Replacing hydrogen by deuterium and exciting a Si–H stretch by two quanta are different experiments, but both probe the anharmonicity of the same bond. We model the bond on a hydrogen-terminated silicon surface as an isolated diatomic Morse oscillator. Scaled by reduced mass, the level steps of both isotopes then fall on one straight line (Fig. 1b), on which the SiD fundamental acts as a SiH step to "level 0.72".

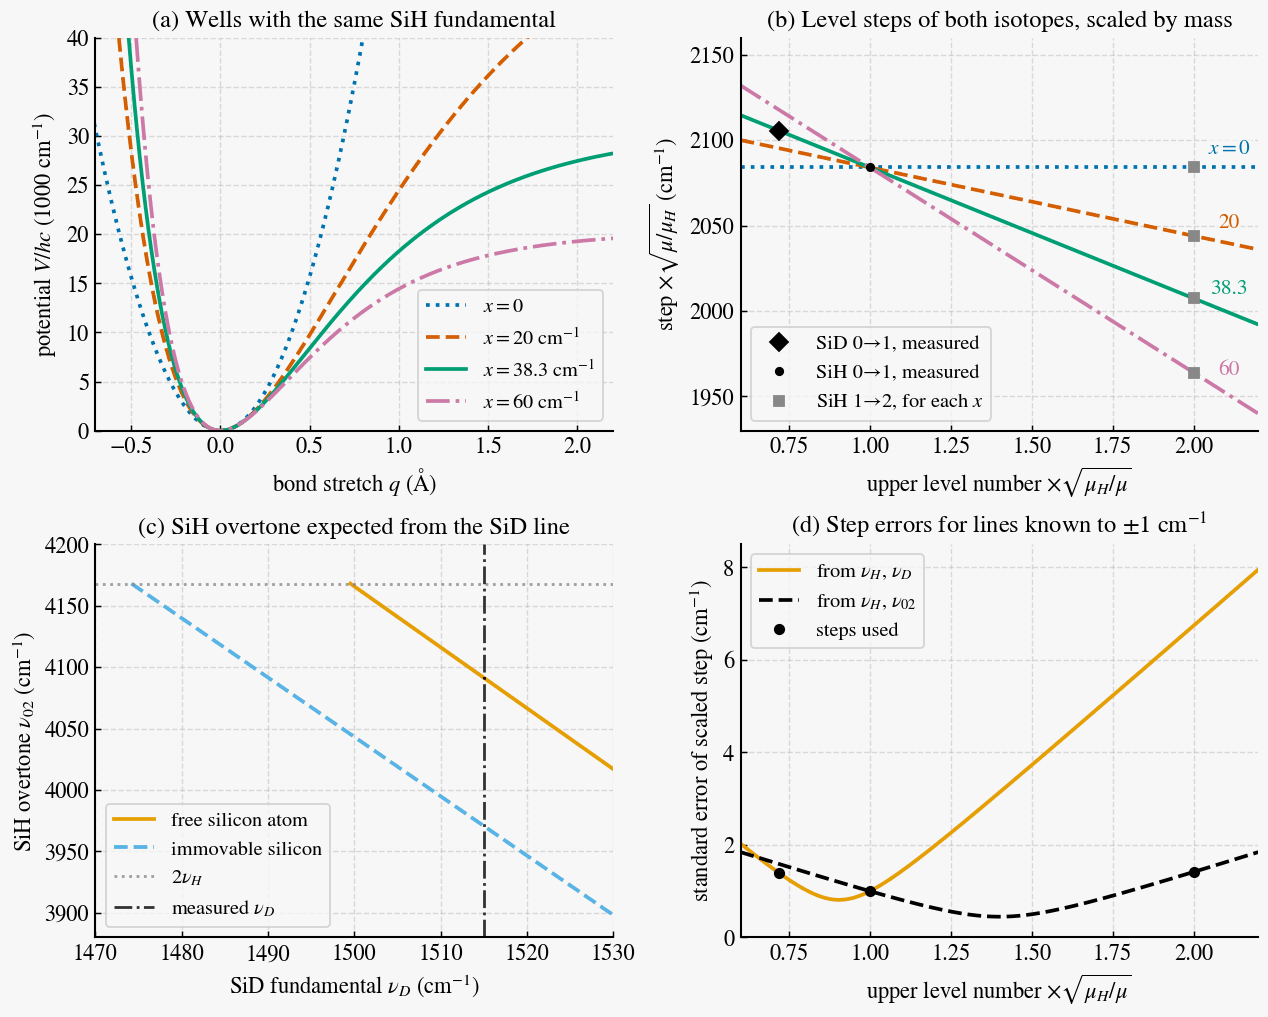

**Figure 1. Linking the SiD fundamental to the SiH overtone.** (a) Morse wells with the same SiH fundamental but different anharmonicity $x$. (b) Scaled level steps for these wells; $\mu$ is the reduced mass of either isotope, $\mu_H$ that of SiH. Black symbols are measured, grey squares calculated. (c) Overtone $\nu_{02}$ (levels 0→2) calculated from the SiD fundamental $\nu_D$, with the SiH fundamental $\nu_H$ fixed at 2084 cm⁻¹. (d) Standard error of a scaled step derived from either pair of lines, each with an independent error of 1 cm⁻¹.

In Fig. 1b, the diamond lies about 21 cm⁻¹ above the black dot and 0.28 to its left. Continuing this slope one unit to the right makes the SiH 1→2 step about $21/0.28 = 75$ cm⁻¹ smaller than the 0→1 step. Their sum is the overtone, found in Fig. 1c where the solid line meets the vertical one. An immovable silicon atom would put it some 120 cm⁻¹ lower. Lattice motion and bending, absent from the model, would raise the free-atom prediction by roughly 16 cm⁻¹, too little to blur this distinction.

The connection is sharper in one direction. Predicting the 1→2 step means extrapolating 3.6 times the spacing of the measured points, and the solid curve in Fig. 1d climbs accordingly. Follow the dashed curve back to 0.72 instead: its error stays below 2 cm⁻¹. Within this model, a measured overtone would therefore constrain the deuterium line much more tightly than the deuterium line constrains the overtone.